# The cubic step-interaction coefficient: entropic and elastic repulsion combined

## Statement

Consider a vicinal surface whose steps have height $h$ and stiffness $B$, cannot cross, and repel one another with an energy $A/L^2$ per unit length at distance $L$. Its free energy per projected area at slope $p$ and temperature $T$ is

$$f(p)=f_0+\beta\,\frac{p}{h}+g\,p^3,\qquad g=\frac{\pi^2(k_BT)^2}{24\,B\,h^3}\left[1+\sqrt{1+\frac{4AB}{(k_BT)^2}}\right]^2. \tag{1}$$

The result holds under the following premises.

1. **Geometry.** There are $N$ steps of the same sign, running along $y$ over a length $Y$, at positions $x_i(y)$ in a periodic cell of width $W$. The mean spacing is $\ell=W/N$ and the slope is $p=h/\ell$. Areas are projected on the terrace plane, and $f_0$ is the free energy per area of a terrace.
2. **Single step.** An isolated step along $y$ has the free energy $\beta$ per unit length, which includes its own fluctuations. It is a continuous line whose meandering costs $\tfrac12B\,(dx_i/dy)^2$ per unit length.
3. **Repulsion.** Steps do not cross. Every pair of steps, adjacent or not, has the energy $A/(x_i-x_j)^2$ per unit length, with both positions taken at the same $y$ and with $A\ge0$.
4. **Statistics.** The steps are in thermal equilibrium with classical Boltzmann weights. The limit $Y\to\infty$ is taken first, followed by $N\to\infty$ at fixed $\ell$.

Both $\beta$ and $B$ are energies per length, $A$ is an energy times a length, and $g$ is an energy per area. We abbreviate

$$\tau=k_BT,\qquad \tilde A=\frac{AB}{\tau^2},\qquad \lambda=\frac{1+\sqrt{1+4\tilde A}}{2}. \tag{2}$$

The entropic coefficient, which remains at $A=0$, and the elastic coefficient, which belongs to straight steps, are

$$g_S=\frac{\pi^2\tau^2}{6Bh^3},\qquad g_A=\frac{\pi^2A}{6h^3}. \tag{3}$$

They combine according to

$$g=\lambda^2g_S=g_A+\lambda\,g_S,\qquad 1\le\frac{g}{g_S+g_A}\le\frac43. \tag{4}$$

Problem 1 supplies $A$ from elasticity. Problems 2 to 5 prove Eq. (1), Problem 6 proves Eq. (4), and Problem 7 checks the result by a second route. Problem 8 applies it to a model of vicinal Cu(001).

## Problem 1. The elastic repulsion

Represent a straight step by two opposite line forces $\pm\mathbf F$ (force per length) acting a distance $a$ apart on the flat surface of an isotropic, linearly elastic half-space. The shear modulus is $G$ and the Poisson ratio is $\nu$. The dipole $\mathbf d=\mathbf Fa$ has a component $d_x$ along the surface, across the step, and a component $d_z$ normal to the surface. Show that two identical steps repel as $A/L^2$ in the limit $a/L\to0$, with

$$A=\chi\,d^2,\qquad \chi=\frac{1-\nu}{\pi G},\qquad d^2=d_x^2+d_z^2. \tag{5}$$

**Solution.** By Flamant's solution in plane strain, a normal or tangential line force $F$ at the origin displaces the surface in the direction of the force by $-\chi F\ln|x|$ plus a constant. The displacement perpendicular to the force is constant on each side of the line. That part cancels between the two opposite forces at all points outside the dipole, so the $x$ and $z$ components can be treated separately.

For either component, put $+F$ at $x=a/2$ and $-F$ at $x=-a/2$. For $x>a/2$ the displacement is

$$u(x)=\chi F\ln\frac{x+a/2}{x-a/2}.$$

By the reciprocal theorem, the interaction energy is minus the work that the forces of the second step do on the displacement caused by the first. Per unit length it equals

$$-F\left[u\!\left(L+\tfrac a2\right)-u\!\left(L-\tfrac a2\right)\right]=-\chi F^2\ln\!\left(1-\frac{a^2}{L^2}\right)\;\longrightarrow\;\frac{\chi\,(Fa)^2}{L^2}.$$

Adding the two components gives Eq. (5). The energy is positive and falls with distance, so identical steps repel.

## Problem 2. From the partition function to an eigenvalue

Show that

$$f=f_0+\beta\,\frac ph+\frac{E_0}{W}, \tag{6}$$

where $E_0$ is the lowest eigenvalue of the Calogero–Sutherland operator

$$H=-\frac{\tau^2}{2B}\sum_i\frac{\partial^2}{\partial x_i^2}+V,\qquad V=\sum_{i<j}\frac{A\kappa^2}{\sin^2\kappa(x_i-x_j)},\qquad \kappa=\frac\pi W, \tag{7}$$

acting on functions that vanish whenever two steps touch.

**Solution.** In the periodic cell a step interacts with another step and with all its images. The partial-fraction series

$$\sum_{n=-\infty}^{\infty}\frac{1}{(x+nW)^2}=\frac{\kappa^2}{\sin^2\kappa x}$$

turns the pair energy of premise 3 into $V$. The interaction of the steps with their own images adds $\pi^2AN/(6W^3)$ per area. This term tends to zero in the limit of premise 4 and is dropped.

Let $Z(x_1,\dots,x_N;y)$ be the summed Boltzmann weight of all step shapes between $0$ and $y$ that end at the given positions, with the factor $e^{-N\beta y/\tau}$ taken out. Add a thin slice of thickness $\epsilon$. Within it a step moves sideways by $\delta$ with a weight proportional to

$$\exp\!\left(-\frac{B\,\delta^2}{2\tau\epsilon}\right).$$

This Gaussian is normalised to one, because $\beta$ already contains the fluctuations of a free step. Its mean is zero and its variance is $\tau\epsilon/B$. The repulsion multiplies the weight by $e^{-\epsilon V/\tau}$. To first order in $\epsilon$,

$$Z(y+\epsilon)=Z(y)+\frac{\tau\epsilon}{2B}\sum_i\frac{\partial^2Z}{\partial x_i^2}-\frac{\epsilon V}{\tau}\,Z,$$

which is $-\tau\,\partial Z/\partial y=HZ$. The ban on crossing removes every shape that reaches a contact, so $Z$ vanishes there.

An expansion in eigenfunctions of $H$ makes $Z$ a sum of terms proportional to $e^{-E_nY/\tau}$. Hence $-\tau\ln Z/Y\to E_0$ as $Y\to\infty$. The steps contribute $N\beta+E_0$ per unit length along $y$. Dividing by $W$ and using $N/W=p/h$ gives Eq. (6).

## Problem 3. Two steps near contact

Show that an eigenfunction of $H$ vanishes as $r^\lambda$ when the distance $r$ between two steps tends to zero, with $\lambda$ given by Eq. (2).

**Solution.** In terms of $r=x_2-x_1$ and the midpoint $X=(x_1+x_2)/2$,

$$\frac{\partial^2}{\partial x_1^2}+\frac{\partial^2}{\partial x_2^2}=2\frac{\partial^2}{\partial r^2}+\frac12\frac{\partial^2}{\partial X^2}.$$

For $\psi\propto r^s$ the most singular terms of $H\psi=E\psi$ are of order $r^{s-2}$, and they have to cancel:

$$-\frac{\tau^2}{B}\,s(s-1)\,r^{s-2}+A\,r^{s-2}=0.$$

The roots are $s=\lambda$ and $s=1-\lambda$, where

$$\lambda(\lambda-1)=\tilde A. \tag{8}$$

For $A\ge0$ we have $\lambda\ge1$ and $1-\lambda\le0$. The second root gives a function that does not vanish at contact, so it is excluded. The ban on crossing thus selects the root, and the repulsion sets its value.

## Problem 4. The ground state of $N$ steps

Show that the ground state of $H$ and its eigenvalue are

$$\psi_0=\prod_{i<j}\left|\sin\kappa(x_i-x_j)\right|^\lambda,\qquad E_0=\frac{\pi^2\tau^2\lambda^2}{6B}\,\frac{N(N^2-1)}{W^2}. \tag{9}$$

**Solution.** The function $\psi_0$ is periodic and has the behaviour at contact found in Problem 3. Define

$$c_{ij}=\cot\kappa(x_i-x_j),\qquad S=\sum_{i<j}\frac{1}{\sin^2\kappa(x_i-x_j)}=\sum_{i<j}\left(1+c_{ij}^2\right),$$

so that $V=A\kappa^2S$. Logarithmic differentiation gives $\partial\psi_0/\partial x_i=\lambda\kappa\,\psi_0\sum_{j\ne i}c_{ij}$. Differentiating again and summing over $i$,

$$\frac1{\psi_0}\sum_i\frac{\partial^2\psi_0}{\partial x_i^2}=\lambda^2\kappa^2\sum_i\Big(\sum_{j\ne i}c_{ij}\Big)^2-2\lambda\kappa^2S.$$

The squared sums contain pair terms and triple terms. The pair terms add up to $2\sum_{i<j}c_{ij}^2=2S-N(N-1)$. Each triple of distinct steps $i,j,k$ contributes twice the combination

$$c_{ij}c_{ik}+c_{ji}c_{jk}+c_{ki}c_{kj}=-1.$$

This identity is the addition theorem of the cotangent for three angles whose sum is zero. There are $N(N-1)(N-2)/6$ triples, so

$$\sum_i\Big(\sum_{j\ne i}c_{ij}\Big)^2=2S-N(N-1)-\frac{N(N-1)(N-2)}{3}=2S-\frac{N(N^2-1)}{3}.$$

Insertion into Eq. (7) gives

$$\frac{H\psi_0}{\psi_0}=\left[A-\frac{\tau^2}{B}\lambda(\lambda-1)\right]\kappa^2S+\frac{\tau^2\lambda^2\kappa^2}{6B}\,N(N^2-1).$$

The bracket vanishes by Eq. (8). Therefore $\psi_0$ is an eigenfunction with the eigenvalue stated in Eq. (9).

To see that no eigenvalue lies lower, note that $\psi_0$ is positive wherever the steps are apart. Any real admissible function can then be written as $\phi=\psi_0\eta$. Integration by parts, with no boundary term because the functions vanish at contact, yields

$$\int\phi\,(H-E_0)\,\phi\;d^Nx=\frac{\tau^2}{2B}\int\psi_0^2\,|\nabla\eta|^2\,d^Nx\ge0.$$

By the variational principle, $E_0$ is the lowest eigenvalue.

## Problem 5. The cubic coefficient and its two limits

Derive Eq. (1). Show that it reduces to $g_S$ for $A=0$ and to $g_A$ for $\tau\to0$ at fixed $A$ and $B$, and confirm both limits directly.

**Solution.** With $W=N\ell$, Eq. (9) gives

$$\frac{E_0}{W}=\frac{\pi^2\tau^2\lambda^2}{6B\ell^3}\left(1-\frac1{N^2}\right)\;\longrightarrow\;\frac{\pi^2\tau^2\lambda^2}{6Bh^3}\,p^3.$$

Comparison with Eq. (6) shows that the interaction term is cubic in the slope, with $g=\lambda^2g_S$. Substituting $\lambda^2=\tfrac14\big[1+(1+4\tilde A)^{1/2}\big]^2$ produces Eq. (1), including its denominator 24.

For $A=0$ we have $\lambda=1$ and $g=g_S$. In this case a determinant of $N$ plane waves solves the eigenvalue problem and vanishes at every contact. The lowest eigenvalue belongs to wavenumbers that fill the interval $|k|<\pi/\ell$, so

$$\frac{E_0}{W}=\int_{-\pi/\ell}^{\pi/\ell}\frac{dk}{2\pi}\,\frac{\tau^2k^2}{2B}=\frac{\pi^2\tau^2}{6B\ell^3}=g_S\,p^3.$$

No interaction energy enters here. The term arises from the step shapes that the ban on crossing removes, which makes it entropic.

For $\tau\to0$ we have $\tau^2\lambda^2\to AB$ and $g\to g_A$. Straight, equally spaced steps, with each pair counted once, have the energy per area

$$\frac1\ell\sum_{n=1}^\infty\frac{A}{(n\ell)^2}=\frac{\pi^2A}{6\ell^3}=g_A\,p^3.$$

The first term of this sum is $A/\ell^3$. The factor $\pi^2/6$ therefore records that premise 3 includes all pairs.

## Problem 6. How the two repulsions combine

Prove Eq. (4), and find the repulsion at which $g$ exceeds the sum $g_S+g_A$ by the largest factor.

**Solution.** Equation (3) gives $g_A=\tilde A\,g_S$, and Eq. (8) gives $\lambda^2=\tilde A+\lambda$. Hence

$$g=\lambda^2g_S=g_A+\lambda\,g_S.$$

The free energy in excess of that of straight steps is thus $\lambda$ times the entropic term of steps with $A=0$. The ratio to the plain sum is

$$R=\frac{g}{g_S+g_A}=\frac{\lambda^2}{\lambda^2-\lambda+1}. \tag{10}$$

It satisfies

$$R-1=\frac{\lambda-1}{\lambda^2-\lambda+1},\qquad \frac43-R=\frac{(\lambda-2)^2}{3(\lambda^2-\lambda+1)}.$$

Both right-hand sides are non-negative for $\lambda\ge1$, which proves the bounds. The ratio equals 1 at $A=0$ and tends to 1 as $\tilde A\to\infty$. It reaches its maximum of $4/3$ at $\lambda=2$, that is, at $\tilde A=2$.

## Problem 7. A check at strong repulsion

Show that for $\tilde A\to\infty$

$$g=g_A+\sqrt{g_Ag_S}+\tfrac12g_S+O\!\left(g_S\tilde A^{-1/2}\right). \tag{11}$$

Recover the second term from small oscillations of the steps about equal spacing, without using $\psi_0$.

**Solution.** Expanding Eq. (2) gives $\lambda=\tilde A^{1/2}+\tfrac12+O(\tilde A^{-1/2})$. Insertion into $g=g_A+\lambda g_S$ yields Eq. (11).

For the second route put $x_j=j\ell+\xi_j$ and expand the pair energy to second order in the displacements $\xi_j$. The linear terms cancel by symmetry. Two steps that are $n$ spacings apart are coupled by the second derivative $\frac{6}{(n\ell)^4}\,A$. A mode $\xi_j\propto e^{iqj}$ with $0\le q\le2\pi$ then has the force constant

$$\Phi(q)=\frac{12}{\ell^4}\,A\sum_{n=1}^\infty\frac{1-\cos nq}{n^4}=\frac{A}{4\ell^4}\,q^2(2\pi-q)^2,$$

where the Fourier series sums to $q^2(2\pi-q)^2/48$.

In this order $H$ separates into harmonic oscillators, each with the lowest eigenvalue $\tfrac12\tau\sqrt{\Phi/B}$. There is one mode per step, so the contribution per area is

$$\frac1\ell\int_0^{2\pi}\frac{dq}{2\pi}\,\frac\tau2\sqrt{\frac AB}\;\frac{q(2\pi-q)}{2\ell^2}=\frac{\pi^2\tau}{6\ell^3}\sqrt{\frac AB}=\sqrt{g_Ag_S}\;p^3.$$

This agrees with the second term of Eq. (11).

## Problem 8. A model of vicinal Cu(001)

Take a vicinal Cu(001) surface at $T$ = 350 K with slope $p$ = 0.05. The room-temperature elastic constants of copper are $C_{11}$ = 168.3 GPa, $C_{12}$ = 121.2 GPa and $C_{44}$ = 75.7 GPa (compiled values, Blaschke). The model uses them unchanged at $T$ and replaces the cubic crystal by an isotropic medium with the Voigt-averaged moduli.

The step parameters are assumed: height $h$ = 0.18 nm, stiffness $B$ = 3 eV/nm and dipole magnitude $d$ = 1 eV/nm. The results that rest on them are those of the model.

(a) Find $A$, $\tilde A$ and $\lambda$.

(b) Find $g$ and compare it with $g_S+g_A$.

(c) Find the free energy needed to gather the steps on half of the surface.

(d) Find how $g$ changes when the dipole is halved or doubled.

**Solution.** (a) The Voigt bulk and shear moduli and the corresponding Poisson ratio are

$$K=\frac{C_{11}+2C_{12}}{3},\qquad G=\frac{C_{11}-C_{12}+3C_{44}}{5},\qquad \nu=\frac{K-\tfrac{2}{3}G}{2\left(K+\tfrac{1}{3}G\right)}.$$

They come to $K$ = 137 GPa, $G$ = 54.8 GPa and $\nu$ = 0.323. Equation (5) then gives $A$ = 0.629 meV nm. With $\tau$ = 30.2 meV, Eq. (2) gives $\tilde A$ = 2.08 and $\lambda$ = 2.02.

(b) By Eq. (3), the entropic coefficient is $g_S$ = 0.0855 eV/nm² and the elastic coefficient is $g_A$ = 0.177 eV/nm². The repulsion is moderate in the sense that $g_A$ is about twice $g_S$. Equation (1) gives the combined coefficient

$g$ = **0.351 eV/nm²**, or 0.0562 J/m².

The plain sum is $g_S+g_A$ = 0.263 eV/nm². The ratio is $R$ = 1.33, close to the maximum of $4/3$ found in Problem 6.

(c) The mean spacing is $\ell$ = 3.60 nm, and the interaction term is $gp^3$ = 0.0438 meV/nm². Divide the surface into two regions of equal projected area, one flat and one of slope $2p$, so that the number of steps is unchanged. In the limit of wide regions the free energy per area changes by

$$\Delta f=\tfrac12f(0)+\tfrac12f(2p)-f(p)=3gp^3.$$

The terms in $f_0$ and $\beta$ cancel, leaving $\Delta f$ = 0.132 meV/nm². The change is positive, so the uniform step train has the lower free energy.

(d) By Eq. (5), $A$ scales as $d^2$. At fixed $T$, $B$ and $h$, Eqs. (1), (2) and (10) give the following values.

| $d$ (eV/nm) | $\tilde A$ | $\lambda$ | $g$ (eV/nm²) | $R$ |
|---|---|---|---|---|
| 0 | 0 | 1 | 0.0855 | 1 |
| 0.50 | 0.519 | 1.38 | 0.162 | 1.25 |
| 1.0 | 2.08 | 2.02 | 0.351 | 1.33 |
| 2.0 | 8.30 | 3.42 | 1.00 | 1.26 |

Halving the dipole multiplies $g$ by 0.462. Doubling it multiplies $g_A$ by 4 and $g$ by the smaller factor 2.86, because the fluctuation term $\lambda g_S$ in Eq. (4) grows by a factor of 1.69.

A gap of $(\lambda-1)\,g_S$ opens between $g$ and the plain sum $g_S+g_A$ as the dipole grows from zero. The figure shows both against $d$, together with $g_S$ and $g_A$, at $T$ = 350 K, $B$ = 3 eV/nm and $h$ = 0.18 nm. Although the gap widens steadily, the ratio $R$ is largest at the marked dipole $d$ = 0.98 eV/nm, where $\lambda=2$.

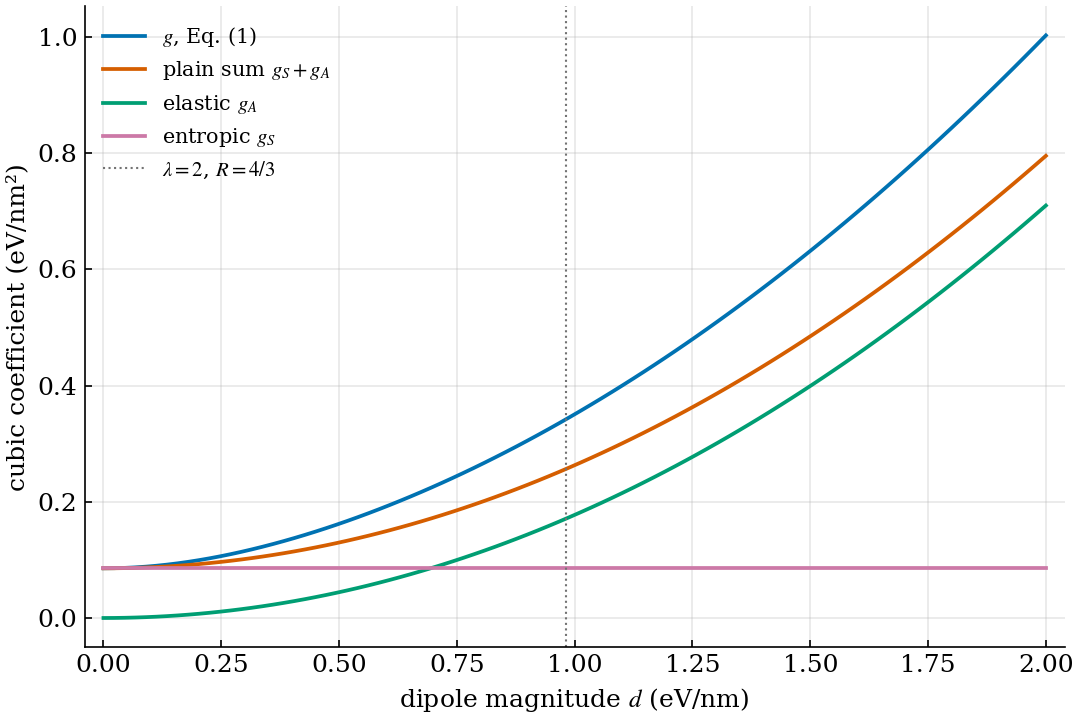

